OPTIMAL STRIP WIDTH IN A SLOTTED DAMASCENE CONDUCTOR

Premises and conventions

A straight line of total width W and length L lies in a trench of depth h. Longitudinal slots of width g, filled with insulator, run its full length and divide it into N equal strips of width w. The outer edges of the line are strip edges, so N strips go with N − 1 slots. The ends of all strips are joined by equipotential contacts. The metal has one uniform conductivity σ.

Recess is measured downward from the trench top. The slot filling stays level with the trench top. Polishing leaves a mean recess kw in a strip of width w, with k a dimensionless constant of the process. Even in the undivided line, w = W, the recess nowhere reaches the trench floor; hence kW < h.

The footprint W, the depth h, the slot width g and the constant k are fixed. The strip width w is to be chosen.

PROBLEM 1. One dished strip

(a) The recess profiles of strips of different width are similar: δ(x) = w φ(x/w), with x measured from the strip centre. Find the metal cross-section and express k through φ.
(b) Evaluate k for a parabolic profile with centre recess cw and no recess at the edges.
(c) Find the conductance of the strip.

Solution

(a) The cross-section is the trench area minus the recessed area:

a = wh − ∫ δ(x) dx, from x = −w/2 to w/2.

With s = x/w the integral becomes w² ∫ φ(s) ds from s = −1/2 to 1/2. Therefore

a = w(h − kw), k = ∫ φ(s) ds.

Similar profiles thus give a mean recess proportional to width.

(b) Here φ(s) = c(1 − 4s²). The integral of 1 over the strip is 1, and that of 4s² is 1/3. So

k = 2c/3.

(c) The cross-section is constant along the strip, so a voltage V gives the uniform field V/L. The current is σaV/L and the conductance is σa/L. For fixed σ and L, greatest conductance means greatest metal area.

PROBLEM 2. The divided line at fixed footprint

(a) Relate N to w.
(b) Write the total metal area A as a function of w, with N treated as continuous.

Solution

(a) Strips and slots fill the footprint:

Nw + (N − 1)g = W, hence N = (W + g)/(w + g).

The condition N ≥ 1 is the same as w ≤ W.

(b) The strips conduct in parallel, so their areas add:

A = N w(h − kw) = (W + g) f(w), f(w) = w(h − kw)/(w + g).

The footprint enters through the factor W + g, which does not contain w. The function f is a length: the metal area per unit of pitch w + g. Call it the effective thickness.

PROBLEM 3. The optimal width

Maximise A over 0 < w ≤ W. State when the answer is independent of W.

Solution

Differentiate the quotient:

f′(w) = [(h − 2kw)(w + g) − w(h − kw)]/(w + g)².

Expand the bracket. The terms hw cancel, and −2kw² + kw² = −kw². So

f′(w) = (gh − 2kgw − kw²)/(w + g)².

For w > 0 the numerator falls steadily from gh to negative values. It has one zero, where f′ changes from positive to negative. That zero satisfies

w² + 2gw = gh/k, or (w + g)² = g² + gh/k.

The positive root is

w* = √(g² + gh/k) − g.

Two cases follow.

• W ≥ w*: the maximum lies in the permitted range, and the optimal width is w*, whatever the value of W. A wider line takes more strips of the same width.
• W < w*: f rises over the whole permitted range, so w = W is best and the line stays undivided.

PROBLEM 4. What the optimum delivers

(a) Find the greatest effective thickness f* = f(w*).
(b) Show that the mean recess at the optimum is less than half the trench depth.
(c) Split the lost thickness h − f* into a slot part and a dishing part.
(d) Find the exact penalty f* − f(w) for another width.

Solution

(a) At w* the bracket of Problem 3 vanishes: (h − 2kw*)(w* + g) = w*(h − kw*). Division by w* + g gives

f* = h − 2kw*.

Insert w*. Since k(w* + g) = √(kg(h + kg)),

f* = h + 2kg − 2√(kg(h + kg)) = [√(h + kg) − √(kg)]².

(b) The square is positive because h > 0. Hence h − 2kw* > 0, which is kw* < h/2.

(c) From the definition of f,

h − f = gh/(w + g) + kw²/(w + g).

The first term is metal area given up to slots, per unit pitch. The second is metal area lost to dishing, per unit pitch. At the optimum gh = kw*² + 2kgw*, so the slot part exceeds the dishing part by 2kgw*/(w* + g). Their sum is 2kw*, in agreement with (a).

(d) Put p = w + g and p* = w* + g, so that kp*² = g(h + kg). Then

f = (p − g)(h + kg − kp)/p = h + 2kg − kp − kp*²/p.

At p = p* this is h + 2kg − 2kp*. Subtraction gives

f* − f = k(p − 2p* + p*²/p) = k(w − w*)²/(w + g).

The penalty is positive for every w ≠ w*. This proves the maximum a second time, without a derivative.

PROBLEM 5. A whole number of strips

(a) Write A as a function of N.
(b) Find the rule for the best whole N.
(c) Find the line width above which a first slot pays.
(d) Find the area lost by using a whole N instead of the continuous optimum.

Solution

(a) Let P = W + g. Then w = P/N − g, and

A(N) = (P − Ng)(h + kg − kP/N) = P(h + 2kg) − kP²/N − g(h + kg)N.

The continuous optimum is N* = P/(w* + g), so N*² = kP²/[g(h + kg)].

(b) One more strip changes the area by

A(N + 1) − A(N) = kP²/[N(N + 1)] − g(h + kg) = g(h + kg) {N*²/[N(N + 1)] − 1}.

This is positive while N(N + 1) < N*², and it decreases as N grows. The best whole number is therefore the smallest N ≥ 1 with

N(N + 1) ≥ N*².

If equality holds, N and N + 1 give the same area. Values of N with w ≤ 0 give A ≤ 0 in the formula, whereas A(1) = W(h − kW) > 0. They cannot be selected.

(c) Going from one strip to two raises the area if N*² > 2. In terms of the line width,

W > √2 (w* + g) − g.

For a narrower line the first increment is not positive, nor is any later one, so no number of slots helps.

(d) Write A* for the continuous maximum P f*. Since kP² = g(h + kg)N*²,

A* − A(N) = g(h + kg)(N*²/N + N − 2N*) = g(h + kg)(N − N*)²/N.

PROBLEM 6. Two layout variables

(a) The mean recess is r + kw, with a width-independent part r and kW + r < h. Find the new optimal width.
(b) Take r = 0 and W > w*. The slot width g may be varied at fixed k. Does a narrower slot raise the greatest area A*?
(c) A layout rule limits the metal share w/(w + g) to a value D below the share at w*. Find the best continuous width.

Solution

(a) The area of a strip is w(h − r − kw). This is the earlier expression with h replaced by h − r, so

w* = √(g² + g(h − r)/k) − g.

The uniform recess reduces the optimal width.

(b) At fixed N the width w = (W + g)/N − g has the derivative ∂w/∂g = 1/N − 1. Therefore

∂A/∂g = N(h − 2kw)(1/N − 1) = −(N − 1)(h − 2kw).

At the optimum ∂A/∂N = 0, so the change of N* with g adds nothing to first order:

dA*/dg = −(N* − 1)(h − 2kw*).

Both factors are positive, the second by Problem 4(b). A narrower slot raises A*. The condition W > w* survives the narrowing, because

dw*/dg = (g + h/2k)/√(g² + gh/k) − 1 > 0;

the square of the numerator exceeds that of the denominator by h²/4k². The best slot is thus the narrowest one the layout permits.

(c) The share w/(w + g) rises with w, so the rule reads w ≤ gD/(1 − D), a limit below w*. There f still rises with w. The best continuous width is the limit itself,

w_D = gD/(1 − D), with pitch w_D + g = g/(1 − D).

PROBLEM 7. Copper redistribution line with polymer-filled slots

Take a model copper line with insulating polymer in the slots. Its trench depth is h = 3 µm, its slot width g = 2 µm and its footprint W = 100 µm. The dishing profile is parabolic. A test strip 20 µm wide has an assumed centre recess of 0.3 µm, and similar profiles are assumed up to the full footprint.

(a) Find k, the optimal width and the effective thickness.
(b) Choose the whole number of strips and compare with the undivided line.
(c) Find the line width above which slotting pays.
(d) Add an assumed uniform recess r = 0.2 µm. Does the number of strips change?
(e) With r = 0, impose a metal-share limit D = 0.8. Find the best design with whole strips.

Solution

(a) The centre recess per width is c = 0.0150, so k = 2c/3 = 0.0100. In the undivided line the centre recess would be 1.50 µm, less than the trench depth, as the premises require. Then

w* = √(g² + gh/k) − g = 22.58 µm.

This is below W, so the line should be divided. The mean recess at the optimum is 0.226 µm. The effective thickness is

f* = h − 2kw* = 2.548 µm.

Of the thickness lost, slots account for 0.244 µm and dishing for 0.207 µm.

How does the balance between slot loss and dishing loss set the best strip width? The plot shows both parts of the lost thickness and their sum h − f against w, with h = 3 µm, g = 2 µm and k = 0.0100 held fixed and N treated as continuous. Wider strips lose less to slots but more to dishing, and the sum is least at w*, slightly below the width at which the two parts are equal.

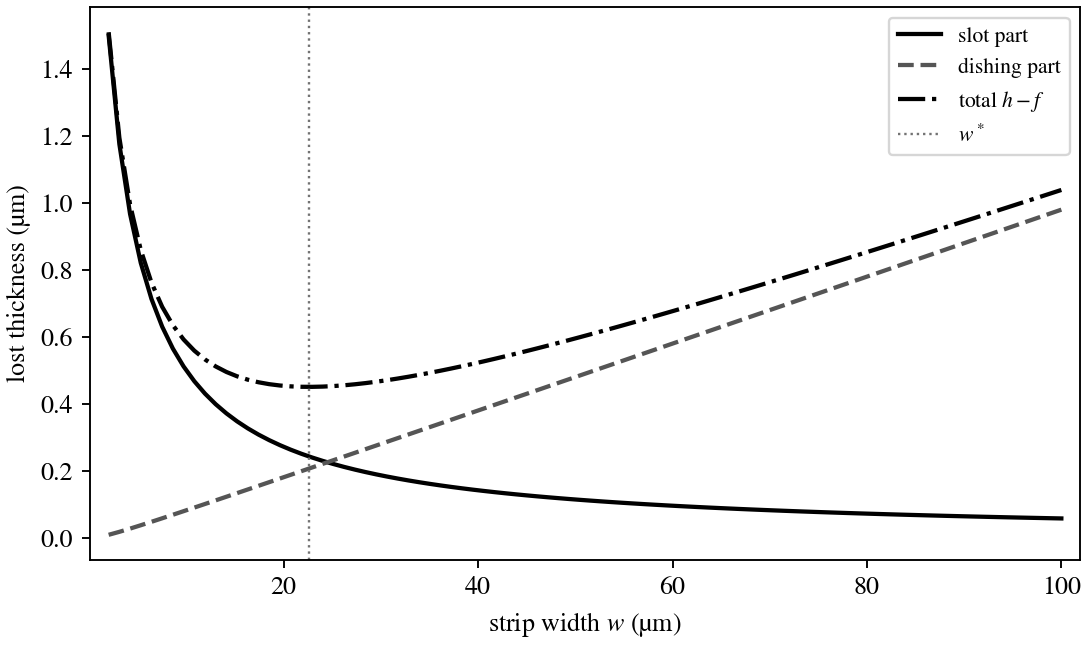

(b) The continuous strip number is N* = (W + g)/(w* + g) = 4.150, with square N*² = 17.23. Since 3·4 < N*² < 4·5, the rule of Problem 5 selects N = 4. The areas confirm it:

N | w (µm) | mean recess (µm) | metal area (µm²)
1 | 100.0 | 1 | 200.00
2 | 49.00 | 0.490 | 245.98
3 | 32.00 | 0.320 | 257.28
4 | 23.50 | 0.235 | 259.91
5 | 18.40 | 0.184 | 259.07

Four strips of width 23.50 µm, separated by three slots, conduct 1.300 times as well as the undivided line. The conductivity cancels from this ratio. Rounding N* to 4 costs 0.0341 µm² of metal area against the continuous optimum.

(c) The threshold is

√2 (w* + g) − g = 32.76 µm.

A wider line gains from a first slot; a narrower one does not.

(d) With h − r in place of h, the optimal width falls to 21.75 µm and N*² becomes 18.45. This still lies between 3·4 and 4·5. Four strips remain the best choice, with the same strip width as in (b), and their metal area becomes 241.11 µm².

(e) The unrestricted optimum has a metal share w*/(w* + g) = 0.919, above the limit, so the rule binds. The largest permitted strip width is w_D = 8 µm. It requires

N ≥ (W + g)(1 − D)/g = 10.2.

Beyond N* the area falls with N, so the smallest permitted whole number is best: N = 11. The strip width is then 7.27 µm and the metal area 234.18 µm². The conductance is 0.901 times that of the four-strip design and 1.17 times that of the undivided line.

For this model line the design without a share limit is therefore four copper strips and three polymer slots. For other footprints with the same h, g and k, the continuous optimum stays at 22.58 µm as long as W is at least that wide and the recess premises hold.